# The surface plasmon of the hard-wall hydrodynamic model

These comments derive the non-retarded surface mode of a uniform electron fluid that fills a half-space and carries no normal current at its boundary:

$$\omega=\tfrac12\left(\sqrt{2\omega_p^2+\beta^2q^2}+\beta q\right),\qquad \kappa^2=q^2+\frac{\omega_p^2-\omega^2}{\beta^2}.$$

Here $q$ is the wave number along the surface, $\omega_p$ the bulk plasma frequency, $\beta$ the speed of pressure waves in the fluid, and $\kappa$ the decay constant of the induced charge.

### 1. Beside "a uniform half-space": the premises

We use SI units. The electron has mass $m$ and charge $-e$, with $e>0$. The result holds under four premises.

1. A rigid positive background of charge density $en_0$ fills $z<0$. The region $z>0$ is vacuum, and nothing besides the electrons can be polarised.
2. The electrons form a frictionless fluid of density $n(\mathbf r,t)$ and velocity $\mathbf v=\nabla S$, confined to $z\le0$ by a wall at the edge of the background. Their internal energy is the local, orbital-free functional $\int u(n)\,d^3r$, with $u''(n_0)>0$.
3. The Coulomb interaction is instantaneous. This is the meaning of "non-retarded".
4. The disturbance is kept to first order in its amplitude. It varies as $e^{i(qx-\omega t)}$ with $q>0$ and $\omega\ne0$, and it vanishes far from the surface on both sides.

### 2. Beside "the normal current vanishes": where the condition comes from

The Lagrangian of this fluid is

$$L=-\int_{z<0}\left[mn\,\partial_tS+\tfrac12mn|\nabla S|^2+u(n)\right]d^3r-E_H,$$

$$E_H=\frac{e^2}{8\pi\varepsilon_0}\iint_{z,z'<0}\frac{[n(\mathbf r)-n_0][n(\mathbf r')-n_0]}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Let $\phi$ be the electrostatic potential of the net charge density $e(n_0-n)$, so that $\delta E_H/\delta n=-e\phi$. Making the action $\int L\,dt$ stationary with respect to $n$ gives the Bernoulli equation

$$m\,\partial_tS+\tfrac12m|\nabla S|^2+u'(n)-e\phi=0. \tag{1}$$

Next vary $S$, with $\delta S$ vanishing at the end times and at large distances. Integration by parts in time and space gives

$$\delta\!\int\! L\,dt=m\!\int\! dt\left\{\int_{z<0}\left[\partial_tn+\nabla\!\cdot\!(n\nabla S)\right]\delta S\,d^3r-\int_{z=0}n\,\partial_zS\;\delta S\,dx\,dy\right\}.$$

Since $\delta S$ is free both in the volume and on the wall, each integrand vanishes:

$$\partial_tn+\nabla\!\cdot\!(n\nabla S)=0,\qquad n\,\partial_zS\big|_{z=0}=0. \tag{2}$$

The vanishing of the normal current is thus the natural boundary condition of the action. It leaves the density at the wall free.

The state $n=n_0$, $\phi=0$, $S=-u'(n_0)t/m$ satisfies (1) and (2). The uniform density, ending in a step, is therefore an equilibrium of the model, and we may expand about it.

### 3. Beside "linearising": what $\beta$ is

Write $n=n_0+n_1$ and $S=-u'(n_0)t/m+S_1$. Define

$$\beta^2=\frac{n_0u''(n_0)}{m},\qquad \omega_p^2=\frac{n_0e^2}{\varepsilon_0m},\qquad \omega_s=\frac{\omega_p}{\sqrt2},$$

with $\beta>0$. The pressure of the fluid is $p=nu'-u$, so $m\beta^2=dp/dn$ at $n_0$. It is convenient to rescale the potential as $\psi=-\varepsilon_0\phi/e$, which turns Poisson's equation into $-\nabla^2\psi=n_1$.

The term $|\nabla S_1|^2$ is of second order and drops out. Multiplying the rest of (1) by $n_0/m$, and linearising (2), we obtain

$$n_0\,\partial_tS_1=-W,\qquad W\equiv\beta^2n_1+\omega_p^2\psi,\qquad \partial_tn_1+n_0\nabla^2S_1=0. \tag{3}$$

The force per unit mass is $-\nabla W/n_0$. It is a gradient, so any vorticity would be constant in time, and potential flow excludes no linear mode with $\omega\neq0$.

Differentiating the continuity equation and the wall condition in time eliminates $S_1$:

$$\partial_t^2n_1=\nabla^2W,\qquad \partial_zW\big|_{z=0}=0. \tag{4}$$

The second equation says that the pressure force and the electric force cancel in the normal direction at the wall. Conversely, because $\omega\ne0$, each solution of (4) gives a solution of (3) with $S_1=W/(i\omega n_0)$ and no normal current at the wall.

### 4. Beside "the induced charge decays": the constant $\kappa$

Put $n_1=N(z)e^{i(qx-\omega t)}$. From here on $\psi$ and $W$ denote the corresponding functions of $z$, and a prime on them means $d/dz$. Inside the fluid $\nabla^2W=\beta^2\nabla^2n_1-\omega_p^2n_1$ by Poisson's equation, so (4) becomes

$$-\omega^2N=\beta^2(N''-q^2N)-\omega_p^2N.$$

Rearranged, this reads

$$N''=\kappa^2N,\qquad \kappa^2=q^2+\frac{\omega_p^2-\omega^2}{\beta^2}. \tag{5}$$

An imaginary $\kappa=ik_z$ gives undamped bulk waves with $\omega^2=\omega_p^2+\beta^2(q^2+k_z^2)$. At fixed $q$ they form a continuum whose lower edge is $\omega_B=(\omega_p^2+\beta^2q^2)^{1/2}$. Premise 4 asks instead for

$$N(z)=Ae^{\kappa z},\qquad \operatorname{Re}\kappa>0,\qquad z\le0, \tag{6}$$

with $A\neq0$. We need not assume that $\kappa$ or $\omega$ is real, since this will follow from the wall condition.

### 5. Beside "matching the potential": why there is no surface sheet

Suppose that $\sigma$ extra electrons per unit area are spread evenly over a layer of thickness $\ell$. Their second-order internal energy per unit area is $u''(n_0)\sigma^2/2\ell$, which diverges as $\ell\to0$. A mode of finite energy therefore contains no charge sheet, and both $\psi$ and $\psi'$ are continuous at $z=0$.

The decaying solution of $-\psi''+q^2\psi=N$, with $N=0$ in the vacuum, is

$$\psi(z)=\frac1{2q}\int_{-\infty}^0e^{-q|z-z'|}N(z')\,dz'. \tag{7}$$

Indeed, the kernel $e^{-q|z-z'|}/2q$ solves the homogeneous equation for $z\ne z'$, and its slope jumps by $-1$ at $z=z'$. Formula (7) has both continuity conditions built in.

Insert (6). For $z\ge0$ all the charge lies on one side of the field point, and

$$\psi(z)=\frac{A\,e^{-qz}}{2q(\kappa+q)}. \tag{8}$$

For $z\le0$ split the integral at $z'=z$. The deeper part gives the first term below, and the part between $z$ and the wall gives the second:

$$\psi(z)=\frac{A}{2q}\left[\frac{e^{\kappa z}}{\kappa+q}+\frac{e^{qz}-e^{\kappa z}}{\kappa-q}\right]. \tag{9}$$

The potential thus contains two decay lengths, $1/q$ and $1/\kappa$, whereas the charge contains one. Either (8) or (9) gives the slope at the wall,

$$\psi'(0)=-q\psi(0)=-\frac{A}{2(\kappa+q)}. \tag{10}$$

### 6. Beside "solving for the frequency": the algebra

The wall condition in (4) is $\beta^2N'(0)+\omega_p^2\psi'(0)=0$. With $N'(0)=\kappa A$ and (10), the amplitude cancels and leaves

$$2\beta^2\kappa(\kappa+q)=\omega_p^2. \tag{11}$$

This is a quadratic for $\kappa$ that does not contain $\omega$. Its discriminant is positive and the product of its roots, $-\omega_p^2/2\beta^2$, is negative. Hence both roots are real and one of them is positive:

$$\kappa=\frac12\left(\sqrt{q^2+\frac{2\omega_p^2}{\beta^2}}-q\right). \tag{12}$$

There is thus one surface mode for each $q$. To find its frequency, solve (5) for $\omega^2$ and replace $\omega_p^2$ by means of (11):

$$\omega^2=2\beta^2\kappa(\kappa+q)+\beta^2(q-\kappa)(q+\kappa)=\beta^2(\kappa+q)^2.$$

The right side is a perfect square, so $\omega$ is real and the mode is undamped. The positive root is $\omega=\beta(\kappa+q)$, and (12) turns it into

$$\boxed{\;\omega=\tfrac12\left(\sqrt{2\omega_p^2+\beta^2q^2}+\beta q\right)\;} \tag{13}$$

Two relations follow at once. Equation (11) becomes $\beta\kappa\,\omega=\omega_s^2$, so the depth of the charge is $1/\kappa=\beta\omega/\omega_s^2$. Equation (5) becomes $\omega_B^2-\omega^2=\beta^2\kappa^2>0$, so the mode lies below the bulk continuum at each finite $q$.

### 7. Beside "approximately": the linear law and its remainder

With $s=\beta q/2\omega_s$, equation (13) reads $\omega=\omega_s\left(\sqrt{1+s^2}+s\right)$. Using $\sqrt{1+s^2}-1=s^2/(1+\sqrt{1+s^2})$ we find

$$\omega=\frac{\omega_p}{\sqrt2}+\frac{\beta q}{2}+\Delta,\qquad \Delta=\frac{\omega_ss^2}{1+\sqrt{1+s^2}}. \tag{14}$$

The denominator exceeds 2, so

$$0<\Delta<\frac{\beta^2q^2}{8\omega_s}. \tag{15}$$

The linear law therefore underestimates (13), by a term of second order in $q$. Differentiating (13) gives the group velocity,

$$\frac{d\omega}{dq}=\frac\beta2\left(1+\frac{\beta q}{\sqrt{2\omega_p^2+\beta^2q^2}}\right),$$

which rises from $\beta/2$ at $q\to0$ towards $\beta$ at large $q$.

### 8. Beside the root $\omega=\omega_p$: why it is no second mode

One can also match coefficients, starting from $\psi=B_1e^{qz}+B_2e^{\kappa z}$ inside the fluid. Poisson's equation then gives $N=-(\kappa^2-q^2)B_2e^{\kappa z}$. Joining $\psi$ smoothly to a multiple of $e^{-qz}$ requires $\psi'(0)+q\psi(0)=0$. This and the wall condition are

$$2qB_1+(\kappa+q)B_2=0,$$

$$\omega_p^2qB_1+\kappa\left[\omega_p^2-\beta^2(\kappa^2-q^2)\right]B_2=0.$$

Their determinant is

$$q(\kappa-q)\left[\omega_p^2-2\beta^2\kappa(\kappa+q)\right].$$

The last factor reproduces (11). The factor $\kappa-q$ vanishes at $\omega=\omega_p$ for any $q$. There, however, the two exponentials coincide and the first equation gives $B_1=-B_2$, so that $\psi$ and $N$ vanish identically. This root describes no disturbance.

The branch (13) does cross $\omega_p$, at $q=\omega_p/2\beta$, as (11) shows with $\kappa=q$. Nothing is singular there, because the second term in the bracket of (9) tends to $-ze^{qz}$.

### 9. Beside the limit $\beta\to0$: how the charge sheet returns

By (4), $W$ obeys $-W''+q^2W=\omega^2N$ with $W'(0)=0$. The function $\omega^2\psi$ solves the same differential equation. Since $\psi'(0)=-q\psi(0)$, adding a decaying homogeneous solution meets the wall condition:

$$W(z)=\omega^2\left[\psi(z)+\psi(0)e^{qz}\right]. \tag{16}$$

The displacement $\boldsymbol\xi$ of the fluid is defined by $\partial_t\boldsymbol\xi=\mathbf v$, and (3) gives $\xi_z=W'/n_0\omega^2$. Let $\sigma=\int N\,dz=A/\kappa$ be the induced number of electrons per unit area. Then (9) and (16) yield

$$\xi_z=\frac{\sigma}{n_0}\,\frac{\kappa^2}{\kappa^2-q^2}\left(e^{qz}-e^{\kappa z}\right).$$

This vanishes at the wall for each $\beta>0$. Now let $\beta\to0$ at fixed $q$, $\sigma$ and $z<0$. Then $\kappa\to\infty$, $\omega\to\omega_s$ and $\xi_z\to(\sigma/n_0)e^{qz}$, which stays finite as $z\to0$. The two limits do not commute. The layer in which the normal flow is brought to rest shrinks to a sheet of charge $-e\sigma$ per unit area, fed by the current arriving from the interior.

### 10. Beside "the slope is positive": what fixes the sign

Measure the centroid of the induced charge from the wall, positive towards the vacuum:

$$d=\frac{\int zN\,dz}{\int N\,dz}=-\frac1\kappa.$$

Equation (11) gives $\beta^2(\kappa+q)=\omega_s^2/\kappa$. Multiplying by $\kappa+q$, we obtain

$$\omega^2=\omega_s^2\left(1+\frac q\kappa\right)=\omega_s^2(1-qd). \tag{17}$$

As $q\to0$ the centroid tends to $d_0=-\beta/\omega_s$, and the initial slope is $-\omega_sd_0/2=\beta/2$. The slope is positive because the centroid lies inside the background.

An energy argument gives the sign without using the exponential profile. For a real profile $N$, define

$$P=\int_{-\infty}^0N^2dz,\qquad C=\int_{-\infty}^0N\psi\,dz,\qquad J=2q\,\psi(0)^2.$$

Multiply (16) by $N$ and integrate. On the left use $W=\beta^2N+\omega_p^2\psi$, and on the right use $\int Ne^{qz}dz=2q\psi(0)$, which is (7) at $z=0$. The result is

$$\beta^2P+\omega_p^2C=\omega^2(C+J).$$

Poisson's equation and an integration by parts give $C=\int(\psi'^2+q^2\psi^2)\,dz$, taken over the whole axis, so $C>0$. The vacuum contributes $q\psi(0)^2$. In the fluid write the integrand as $(\psi'-q\psi)^2+q(\psi^2)'$; the last term contributes another $q\psi(0)^2$. Hence

$$C=J+D,\qquad D=\int_{-\infty}^0(\psi'-q\psi)^2dz\ge0.$$

Since $\omega_p^2=2\omega_s^2$, the last two results combine into

$$\omega^2-\omega_s^2=\frac{\beta^2P+\omega_s^2D}{C+J}>0. \tag{18}$$

For the profile (6), equation (9) gives $\psi'-q\psi=-Ae^{\kappa z}/(\kappa+q)$, and the integrals are

$$P=\frac{A^2}{2\kappa},\qquad D=\frac{A^2}{2\kappa(\kappa+q)^2},\qquad C+J=\frac{A^2(2\kappa+q)}{2q\kappa(\kappa+q)^2}.$$

With (11), these turn (18) back into (17). The two terms of the numerator stand in the ratio $\beta^2P:\omega_s^2D=\omega^2:\omega_s^2$. As $q\to0$, half of the slope thus comes from the compression of the fluid, and half from the electrostatics of a charge spread over a finite depth.

Now replace $\beta^2N$ in $W$ by $\int K(z,z')N(z')\,dz'$, where $K$ is a real symmetric kernel with a non-negative quadratic form, and keep the uniform equilibrium and the wall. The steps leading to (18) are unchanged, with that form in place of $\beta^2P$, so $\omega\ge\omega_s$ still holds. No such change of the internal energy can make a branch start from $\omega_s$ with a negative slope.

### 11. Beside the numbers: a jellium model of Al(111)

Represent the surface by the half-space of comment 1, with an assumed electron density $n_0$ of 1.8 × 10²³ cm⁻³ and the free-electron mass. The model has no lattice, so the orientation of the face does not enter. The numbers below belong to the model and are not data for aluminium.

For the internal energy take the Thomas–Fermi functional,

$$u(n)=\frac{3\hbar^2}{10m}(3\pi^2)^{2/3}n^{5/3}.$$

Two derivatives bring down the factor $10/9$, so that

$$\beta^2=\frac{v_F^2}{3},\qquad v_F=\frac{\hbar}{m}(3\pi^2n_0)^{1/3}.$$

The Fermi velocity is 2.02 × 10⁶ m/s and $\beta$ is 1.17 × 10⁶ m/s. The bulk plasmon energy $\hbar\omega_p$ is 15.75 eV, and the surface branch starts at $\hbar\omega_s$ = 11.14 eV. Its initial slope $\hbar\beta/2$ is 0.384 eV nm. At long wavelengths the centroid of the induced charge lies 0.0690 nm inside the wall.

The wave number $q$ is varied in the figure, at the fixed density $n_0$ of 1.8 × 10²³ cm⁻³, to compare the mode energy (13) with the linear law and with the lower edge $\hbar\omega_B$ of the bulk continuum. The branch leaves $\hbar\omega_s$ along the straight line and then bends above it. It crosses $\hbar\omega_p$ at $q=\omega_p/2\beta$ = 10.3 nm⁻¹, but stays below the continuum throughout.

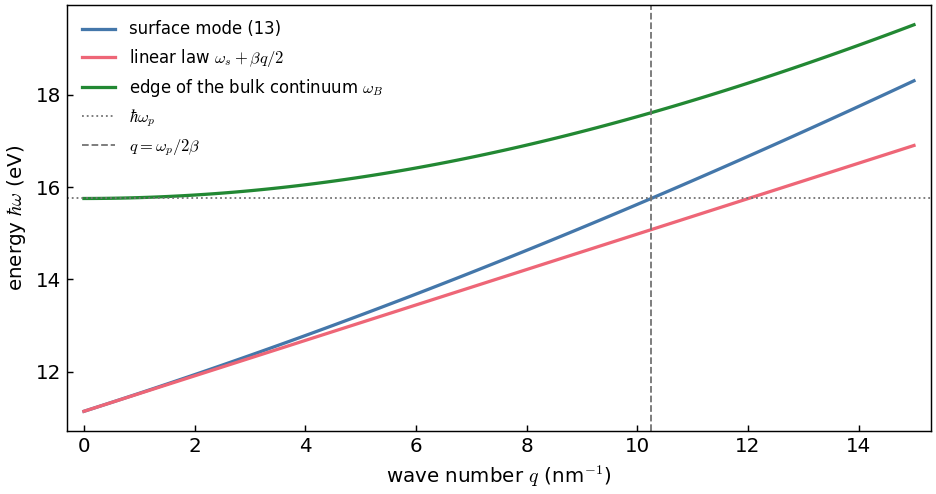

The table gives the mode energy from (13), the linear law and its remainder from (14), the bound (15), and the depth from (12).

| $q$ (nm⁻¹) | $\hbar\omega$ (eV) | $\hbar(\omega_s+\beta q/2)$ (eV) | $\hbar\Delta$ (meV) | bound on $\hbar\Delta$ (meV) | $1/\kappa$ (nm) |
|---|---|---|---|---|---|
| 1 | 11.531 | 11.524 | 6.624 | 6.626 | 0.0714 |
| 2 | 11.935 | 11.908 | 26.47 | 26.51 | 0.0739 |
| 4 | 12.782 | 12.677 | 105.5 | 106.0 | 0.0792 |

At each of these wave numbers the linear law lies within one percent of (13). The energy and the depth of the charge grow together, as $1/\kappa=\beta\omega/\omega_s^2$ requires. Another density, or another local functional with $u''(n_0)>0$, leaves the slope $\beta/2$ positive. To obtain a negative initial dispersion, for this face or any other, at least one of the four premises must be given up.